\section*{Model and the one-hole ground state}

I model CuO by one CuO$_4$ plaquette with a Cu $d_{x^2-y^2}$ orbital and the ligand orbital $L$ of the same symmetry. Counting holes from $d^{10}$ with filled ligands, I take
\begin{equation}
H=\sum_\sigma\left[\varepsilon_d n_{d\sigma}+(\varepsilon_d+\Delta)n_{L\sigma}+T(d_\sigma^\dagger L_\sigma+L_\sigma^\dagger d_\sigma)\right]+U n_{d\uparrow}n_{d\downarrow},
\end{equation}
with $T>0$ and assumed parameters $\Delta=$ 3 eV, $T=$ 2 eV and $U=$ 7 eV.

One hole gives $d^9$ and $d^{10}L$. Measured from $d^9$,
\begin{equation}
E_1=\frac{\Delta-\sqrt{\Delta^2+4T^2}}{2},\qquad \tan 2\theta=\frac{2T}{\Delta},\quad 0<2\theta<\pi .
\end{equation}
The $d$ count is $9+\sin^2\theta=$ 9.20. Since $\sin^2\theta=\frac12(1-\Delta/\sqrt{\Delta^2+4T^2})$, $d^{10}L$ outweighs $d^9$ exactly when $\Delta<0$. The $d$ shell is full in $d^{10}L$, so no third configuration exists here.

\section*{Wrong attempt: a second hole, still two configurations}

I remove one electron and seek the lowest singlet. Measured from $d^8$, $d^9L$ lies at $\Delta'=\Delta-U$. For an octahedral $d^n$ determinant with $h_e$ $e_g$ holes and $h_t$ $t_{2g}$ holes, the squared norm of the hopped state is $T_{\rm eff}^2=h_eT_e^2+h_tT_t^2$. On the plaquette both holes occupy $d_{x^2-y^2}$, so $T_{\rm eff}^2=2T^2$. I reuse the two-level formula:
\begin{equation}
E_2^{\rm wrong}=\frac{\Delta'-\sqrt{\Delta'^2+4T_{\rm eff}^2}}{2}.
\end{equation}
This gives −5.46 eV and a $d$ count of 8.79, both wrong.

\section*{Symptom}

At $U=0$ the two holes are independent, so the energy must be $2E_1=$ −2 eV. My formula gives −1.70 eV.

\section*{Faulty line}

The fault is the basis $\{d^8,d^9L\}$ behind $E_2^{\rm wrong}$. It omits $d^{10}L^2$, at $2\Delta'+U$, which is $\Delta$ above $d^9L$. The coupling is comparable to both gaps: $T_{\rm eff}/|\Delta'|=$ 0.707 and $T_{\rm eff}/\Delta=$ 0.943.

\section*{Mended derivation}

The normalized singlet $d^9L$ is $(d_\uparrow^\dagger L_\downarrow^\dagger+L_\uparrow^\dagger d_\downarrow^\dagger)|0\rangle/\sqrt2$. Hopping connects it to $d^8$ and to $d^{10}L^2$ with the same element $\sqrt2\,T$:
\begin{equation}
H_2=\begin{pmatrix}0&T_{\rm eff}&0\\T_{\rm eff}&\Delta'&T_{\rm eff}\\0&T_{\rm eff}&2\Delta'+U\end{pmatrix}.
\end{equation}
With the $d^9L$ amplitude set to 1, the outer rows give the amplitudes
\begin{equation}
\alpha=\frac{T_{\rm eff}}{E_2},\qquad \beta=\frac{T_{\rm eff}}{E_2-2\Delta'-U}
\end{equation}
of $d^8$ and $d^{10}L^2$. The middle row then gives
\begin{equation}
E_2-\Delta'=\frac{T_{\rm eff}^2}{E_2}+\frac{T_{\rm eff}^2}{E_2-2\Delta'-U},
\end{equation}
whose lowest root is the required energy. The $d$ count is
\begin{equation}
N_d=8+\frac{1+2\beta^2}{1+\alpha^2+\beta^2}.
\end{equation}
At $U=0$ the lowest eigenvalue of $H_2$ is $\Delta-\sqrt{\Delta^2+4T^2}=2E_1$, which removes the symptom.

\section*{Size of the error}

For the model plaquette, $E_2=$ −6.63 eV and $N_d=$ 9.05. The truncated energy is too high by 1.16 eV, and its $d$ count is too low by 0.260. The one-hole energy $E_1$ has no truncation error, so the electron-removal energy, a difference of two-hole and one-hole energies, is too high by the same 1.16 eV.

$U$ is varied in the figure at fixed $\Delta=$ 3 eV and $T=$ 2 eV, and the lowest singlet energy, measured from $d^8$, is plotted with and without $d^{10}L^2$. The truncated energy lies too high over the whole range, already at $U=0$, and the gap between the curves widens as $U$ grows.

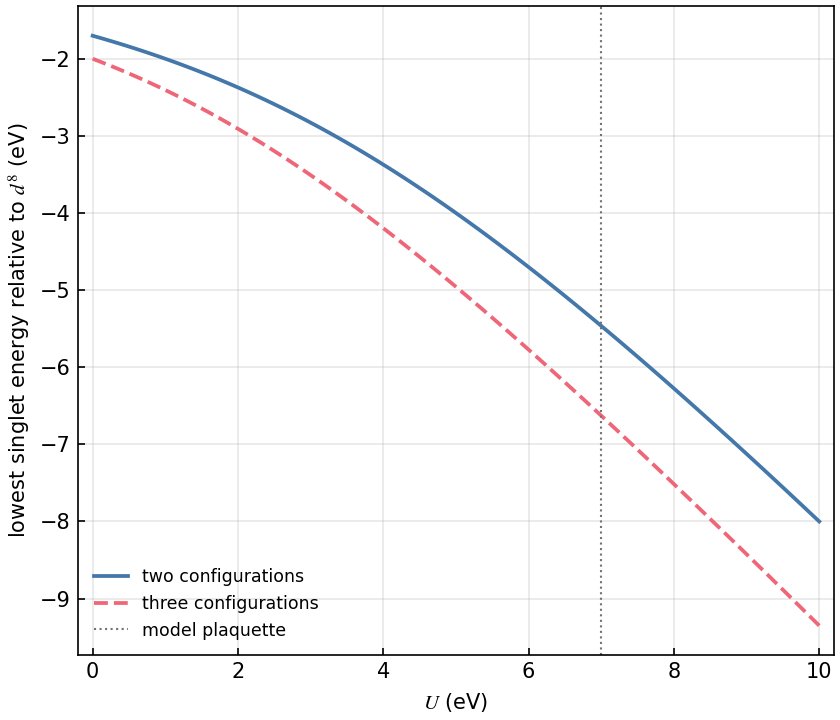

